Reducing the Schrödinger equation to the Gauss hypergeometric equation

1. Premises and notation

A particle of constant mass m moves in one dimension in a real potential V(x). Its stationary states obey

  ψ″ + (2m/ħ²)(E − V)ψ = 0.   (1)

A bound state is a non-zero, square-integrable solution. A prime means d/dx and a subscript z means d/dz. The constant κ > 0 is an inverse length, and ε = ħ²κ²/(2m) is the associated energy.

The Gauss equation is

  z(1 − z)F_zz + [c − (a + b + 1)z]F_z − abF = 0.   (2)

Unless c is zero or a negative integer, it has for |z| < 1 the regular solution

  F(a, b; c; z) = Σⱼ (a)ⱼ(b)ⱼ zʲ/[(c)ⱼ j!],

where j runs from 0, (a)₀ = 1 and (a)ⱼ = a(a + 1)…(a + j − 1).

We connect (1) and (2) by a map z(x) that is independent of E and three times differentiable. Inside the interval of x we require z′ ≠ 0 and z ≠ 0, 1.

2. The Gauss invariant

Equation (1) has no first derivative, so we first remove that term from (2). Introduce λ = c − 1, μ = a + b − c and ν = b − a, or equivalently

  a = (1 + λ + μ − ν)/2,  b = (1 + λ + μ + ν)/2,  c = 1 + λ.   (3)

Division by z(1 − z) turns (2) into F_zz + PF_z + QF = 0, with

  P = (1 + λ)/z − (1 + μ)/(1 − z),  Q = −ab/[z(1 − z)].

Multiply F by exp(½∫P dz), that is, set

  u = z^((1+λ)/2) (1 − z)^((1+μ)/2) F.   (4)

Differentiating twice and using the equation for F gives u_zz + I(z)u = 0, where I = Q − P_z/2 − P²/4 is the Gauss invariant. Since 4ab = (1 + λ + μ)² − ν²,

  I = (1 − λ²)/(4z²) + (1 − μ²)/[4(1 − z)²] + (1 − λ² − μ² + ν²)/[4z(1 − z)].

Over a common denominator this is

  I = [(1 − λ²)(1 − z) + (1 − μ²)z − (1 − ν²)z(1 − z)]/[4z²(1 − z)²].   (5)

3. The change of variable

Write ψ = g(x)u(z(x)). The chain rule gives

  ψ″ = g″u + (2g′z′ + gz″)u_z + gz′²u_zz.

The term in u_z vanishes if g′/g = −z″/(2z′), so that up to a constant factor

  ψ = (z′)^(−1/2) u(z).   (6)

For this g we have g″/g = −½ z‴/z′ + ¾(z″/z′)² = −½{z, x}, where

  {z, x} = z‴/z′ − (3/2)(z″/z′)²

is the Schwarzian derivative. With u_zz = −Iu we obtain ψ″ = −[z′²I + ½{z, x}]ψ. The function (6) therefore solves (1) if and only if

  (2m/ħ²)(E − V) = z′²I(z) + ½{z, x}.   (7)

It is convenient to specify the map by z′² = f(z). Then z″ = f_z/2 and z‴ = z′f_zz/2, so

  ½{z, x} = f_zz/4 − 3f_z²/(16f).   (8)

4. Maps and their potentials

In (7), V and z are independent of E, so the energy dependence must lie in λ, μ and ν. Subtract (7) at two different energies. The potential and the Schwarzian cancel, leaving f times the difference of two invariants equal to a non-zero constant. By (5),

  f ∝ z²(1 − z)²/R(z),

with R a polynomial of degree at most two. We treat R = z(1 − z), R = z and R = 1.

Map 1: f = 4κ²z(1 − z).

A solution is z = sin²κx on 0 < x < π/(2κ). Equation (8) gives ½{z, x} = κ²[1 − 3/(4z) − 3/(4(1 − z))], and (7) becomes

  (E − V)/ε = ν² − (λ² − ¼)/z − (μ² − ¼)/(1 − z).

Assigning the constant term to E fixes the zero of V:

  E = εν²,  V = ε[(λ² − ¼)/sin²κx + (μ² − ¼)/cos²κx].

This is the trigonometric Pöschl–Teller potential. With y = 2κx − π/2 we have z = (1 + sin y)/2, and the same potential takes the trigonometric Scarf form

  V = 2ε[λ² + μ² − ½ + (μ² − λ²) sin y]/cos²y.

The steps leading to (7) also hold for complex z if the powers are continued along the path. The map z = (1 + i sinh 2κx)/2 has f = −4κ²z(1 − z), which reverses the sign of the right side of (7). Hence E = −εν² and

  V = −2ε[λ² + μ² − ½ + i(μ² − λ²) sinh 2κx]/cosh²2κx.

This hyperbolic Scarf potential is real when μ² is the complex conjugate of λ².

Map 2: f = 4κ²z(1 − z)².

A solution is z = tanh²κx on x > 0. Now ½{z, x} = κ²[½ − 3/(4z) − 3z/4], and (7) becomes

  (E − V)/ε = −μ² − (λ² − ¼)(1 − z)/z + (ν² − ¼)(1 − z).

This gives the hyperbolic Pöschl–Teller potential:

  E = −εμ²,  V = ε[(λ² − ¼)/sinh²κx − (ν² − ¼)/cosh²κx].

Map 3: z′ = 2κz(1 − z), so f = 4κ²z²(1 − z)².

Here ½{z, x} = −κ², and (7) becomes

  (E − V)/ε = −λ²(1 − z) − μ²z + (ν² − 1)z(1 − z).

Take V = Δz − 4Uz(1 − z), with constant energies Δ and U. Then E − V = E(1 − z) + (E − Δ)z + 4Uz(1 − z), and comparison of the three linearly independent terms gives

  λ² = −E/ε,  μ² = (Δ − E)/ε,  ν² = 1 + 4U/ε.   (9)

The solution z = (1 + tanh κx)/2, on the whole line, yields the Rosen–Morse potential

  V = (Δ/2)(1 + tanh κx) − U/cosh²κx.   (10)

The solution z = (1 + coth κx)/2, on x > 0, yields the Eckart potential V = (Δ/2)(1 + coth κx) + U/sinh²κx.

5. Quantisation

We now restrict attention to the three maps that cover 0 < z < 1, namely sin²κx, tanh²κx and (1 + tanh κx)/2. The invariant contains the squares of λ, μ and ν, so we may choose all three with non-negative real parts.

Let w be the distance of z from an endpoint, and let σ stand for λ at z = 0 and for μ at z = 1. Near the endpoint I ≈ (1 − σ²)/(4w²), so the leading powers of u are w^((1±σ)/2). There are two kinds of endpoint.

• If it lies at infinite x, then asymptotically w and z′ are proportional to exp(−2κ|x|), and (6) gives ψ ∝ exp(∓σκ|x|). For σ² ≤ 0 the solutions oscillate or are asymptotically linear in x, and none is square-integrable. A bound state thus needs σ > 0 and the upper sign.

• If it lies at finite x, a distance d away, then w ∝ d² and z′ ∝ d, so ψ ∝ d^(1/2±σ). At such an endpoint we assume σ ≥ 1. The lower sign is then not square-integrable.

A bound state must therefore have the power w^((1+σ)/2) at both ends. At z = 0 this selects F = F(a, b; c; z) in (4). At z = 1 it requires F to stay finite.

Euler's transformation reads

  F(a, b; c; z) = (1 − z)^(−μ) F(c − a, c − b; c; z).

Because μ > 0, Gauss's summation theorem gives the series on the right at z = 1:

  (1 − z)^μ F(a, b; c; z) → Γ(c)Γ(μ)/[Γ(a)Γ(b)]  as z → 1.

F diverges unless this limit is zero. The numerator is finite and non-zero, and Γ(b) is finite because Re b > 0. Hence a must be a pole of Γ. Conversely, if a is zero or a negative integer, the series terminates and F is finite at z = 1. The necessary and sufficient condition is therefore

  a = −n, that is, ν = λ + μ + 1 + 2n,  n = 0, 1, 2, …   (11)

For z = sin²κx, with λ, μ ≥ 1, this gives Eₙ = ε(λ + μ + 1 + 2n)². For z = tanh²κx, with λ ≥ 1 and real ν > 0, it gives Eₙ = −ε(ν − λ − 1 − 2n)² for those n with ν − λ − 1 − 2n > 0.

6. The graded heterojunction well

Model an electron in a single parabolic band, with the same effective mass m throughout and zero momentum parallel to the layers. Its envelope function obeys (1), with V the conduction-band edge. Let the alloy fraction be graded as z = (1 + tanh κx)/2, and let the band edge depend on it as Δz − 4Uz(1 − z), with offset Δ ≥ 0 and U > 0. The potential is then (10), which tends to 0 on the left and to Δ on the right.

Define s > 0 and δ by

  U = εs(s + 1),  δ = Δ/(4ε).

By (9), ν = 2s + 1 and μ² − λ² = 4δ. Condition (11) becomes λ + μ = 2(s − n), which requires s − n > 0. Dividing the difference of squares by this sum gives μ − λ = 2δ/(s − n). Therefore

  λₙ = s − n − δ/(s − n),  μₙ = s − n + δ/(s − n),

  Eₙ = −ε[s − n − δ/(s − n)]².   (12)

Equations (3), (4) and (6), with z′ ∝ z(1 − z), give the unnormalised states

  ψₙ = z^(λₙ/2) (1 − z)^(μₙ/2) F(−n, 2s + 1 − n; 1 + λₙ; z).

Their amplitudes decay over the length 1/(κλₙ) on the left and 1/(κμₙ) on the right. The requirement λₙ > 0 restricts the levels to

  0 ≤ n < s − √δ.   (13)

At least one level exists if and only if s > √δ, that is,

  U > U_c = ε(δ + √δ) = Δ/4 + ½√(εΔ).

For comparison, dV/dz vanishes at z = (4U − Δ)/(8U). This point lies inside the interval when U > Δ/4, and the minimum there is V_min = −(4U − Δ)²/(16U). For Δ/4 < U ≤ U_c the band edge thus has a minimum but binds no state.

7. Numerical illustration

Take a model junction with the assumed parameters m = 0.07 mₑ (mₑ is the free-electron mass), 1/κ = 5 nm, Δ = 100 meV and U = 200 meV.

Then ε = 21.8 meV, s = 2.572 and δ = 1.148. The minimum of the band edge is V_min = -153.1 meV, and U exceeds the binding threshold U_c = 48.3 meV. Since s − √δ = 1.50, condition (13) admits two levels.

• n = 0: λ₀ = 2.13, μ₀ = 3.02 and E₀ = -98.3 meV. The decay lengths are 2.35 nm on the left and 1.66 nm on the right.

• n = 1: λ₁ = 0.841, μ₁ = 2.30 and E₁ = -15.4 meV. The decay lengths are 5.94 nm on the left and 2.17 nm on the right.

For n = 2 the series still terminates, but λ₂ = −1.44 is negative, so ψ₂ grows as x → −∞ and is not a bound state. The model well therefore holds two levels, separated by 82.9 meV, with the lower one 54.8 meV above the minimum of the band edge.

The band-edge energy V(x) of (10) is plotted for 1/κ = 5 nm, Δ = 100 meV and U = 200 meV, with the states ψ₀ and ψ₁ for m = 0.07 mₑ drawn at arbitrary amplitude about their levels. The ground state has no node and the excited state has one. Both decay more slowly on the left, where the barrier is lower, and ψ₁, bound by only 15.4 meV, reaches far into that side.

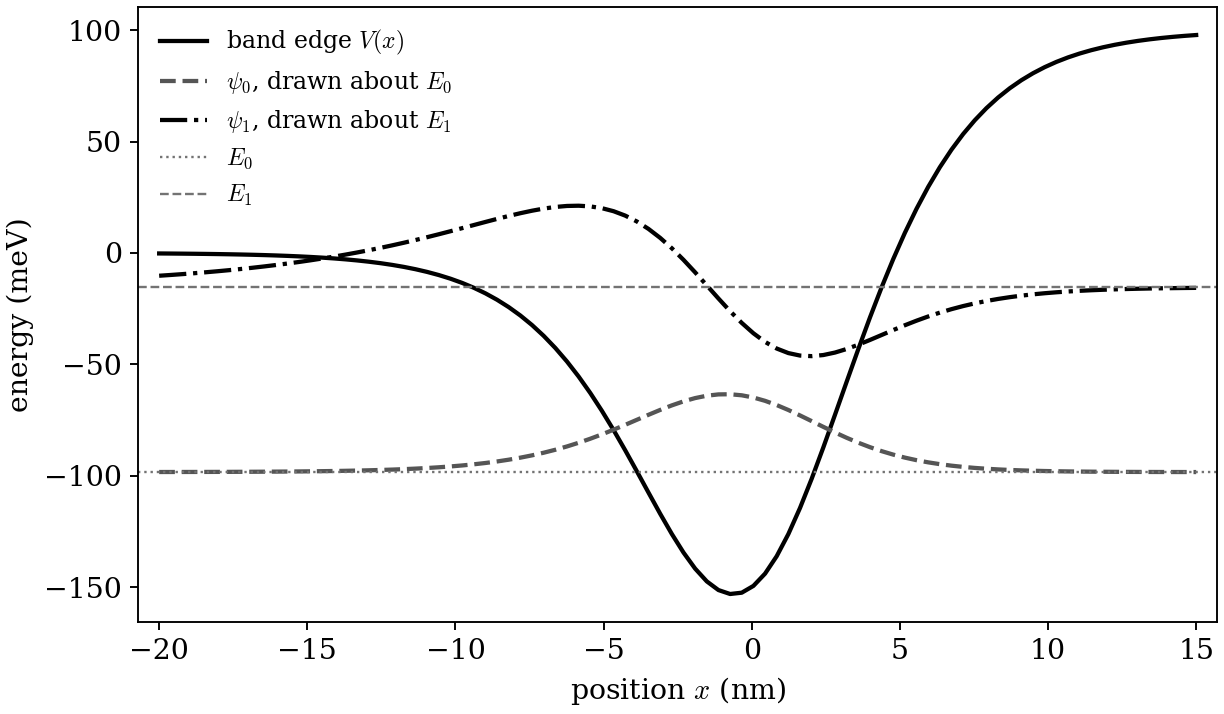

